**Panel (a), thick blue line.** A magnetic layer of 30 × 30 × 4 nm at 300 K is modelled as one rigid moment, held in its plane by a stiffness field of 0.1 T. Its direction jitters by a small angle $\phi$. Damping, of strength $\alpha$, removes a fixed fraction of the jitter energy per unit time, so the loss is proportional to the variance $\langle\phi^2\rangle$.

**Panel (a), lower black dot.** Thermal kicks supply energy at a rate that doesn't depend on how much jitter is already there: the blue dashed line is flat. Left of the dot gain wins and the variance grows; right of it loss wins and the variance shrinks. Follow the dotted line down and take the square root of the value at its foot: that is the rms angle, in degrees.

The dot's height carries a second message. In equilibrium the mean jitter energy is $kT$, half in the in-plane motion and half in the out-of-plane motion. Losing about 1.8 $kT$ per ns from a store of one $kT$ means an energy lifetime of $1/1.8\approx0.56$ ns.

**Panel (a), upper black dot.** Doubling $\alpha$ doubles the slope of the loss and also the height of the gain, because the same contact with the surroundings does both jobs. Compare the feet of the two dots. The lifetime has halved, but the variance keeps no record of it.

**Panel (a), unmarked crossing of thick salmon and dashed blue.** Here the damping of one layer meets the kicks of the other. The variance is half the equilibrium value, as if the layer were at 150 K. No layer in equilibrium at 300 K can settle there. To reach such a point, something must change the damping without changing the kicks in proportion.

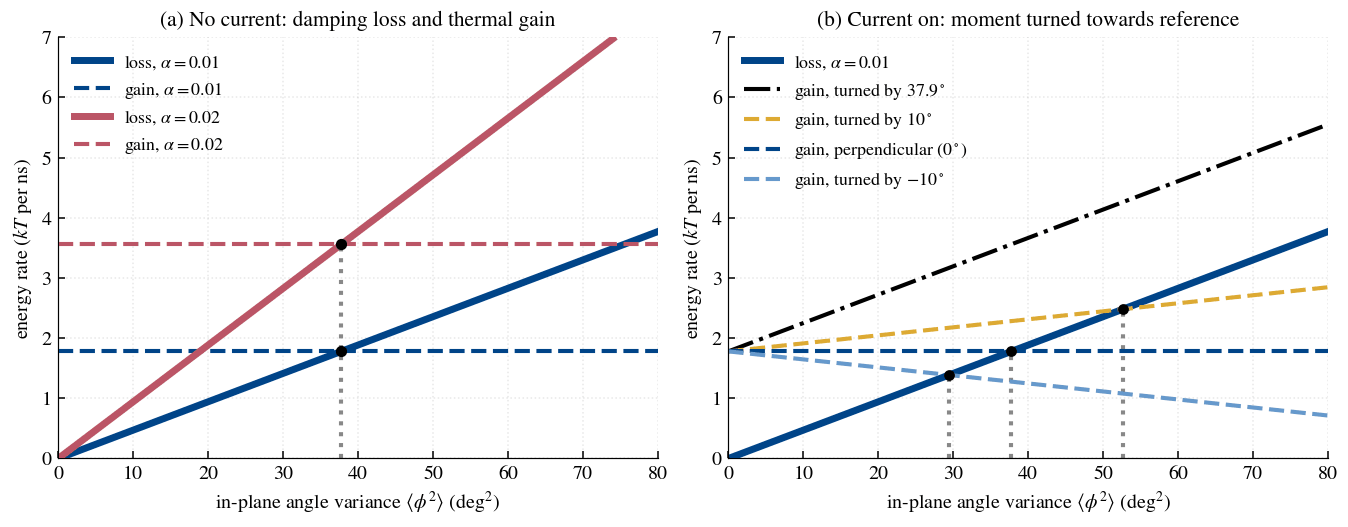

**Panel (b), left edge.** A spin-polarized current can do this. Its torque exchanges energy with the jitter in proportion to the jitter already present, so it tilts the gain line and leaves its starting point alone. (The model gives the current no noise and no heating of its own.) The direction of the tilt depends on whether the moment has turned towards the magnetic reference that sets the spin direction, or away from it. At exactly perpendicular the current flows, yet the line stays flat.

**Panel (b), yellow line.** Between 0 and 80 deg² it rises by about 1.05, while the loss rises by about 3.8. The torque therefore pays back $1.05/3.8\approx28\,\%$ of the damping loss, leaving 72 % of the original damping. The variance must grow by $1/0.72\approx1.4$; check this against the feet of the middle and right-hand dots. The lifetime stretches by the same factor, to about 0.78 ns. Larger jitter and slower recovery are one effect.

**Panel (b), light blue line.** The opposite turn gives the opposite tilt, but the outer dots don't sit at equal distances from the middle one. What shifts equally is the net damping, and the variance is its reciprocal:

$$\langle\phi^2\rangle\propto\frac{1}{\text{loss slope}-\text{gain slope}}.$$

With the damping now at 128 %, the variance falls to $1/1.28\approx0.78$ of its equilibrium value. The jitter is that of a layer near 235 K, though its surroundings are still at 300 K.

**Panel (b), black dash-dotted line.** Lay a ruler along it, then along the thick blue line. They are parallel: the torque cancels the damping completely, and no crossing exists at any variance. The vertical gap between them is the same everywhere, about 1.8 $kT$ per ns, which is just the thermal gain at the left edge. So at this threshold the mean energy doesn't explode. It climbs steadily, by 1.8 $kT$ every nanosecond, as undamped motion collects random kicks. Exponential growth needs a still steeper gain line. Either way, the straight lines hold only for small angles; once the swing is large, nonlinear motion decides where it ends.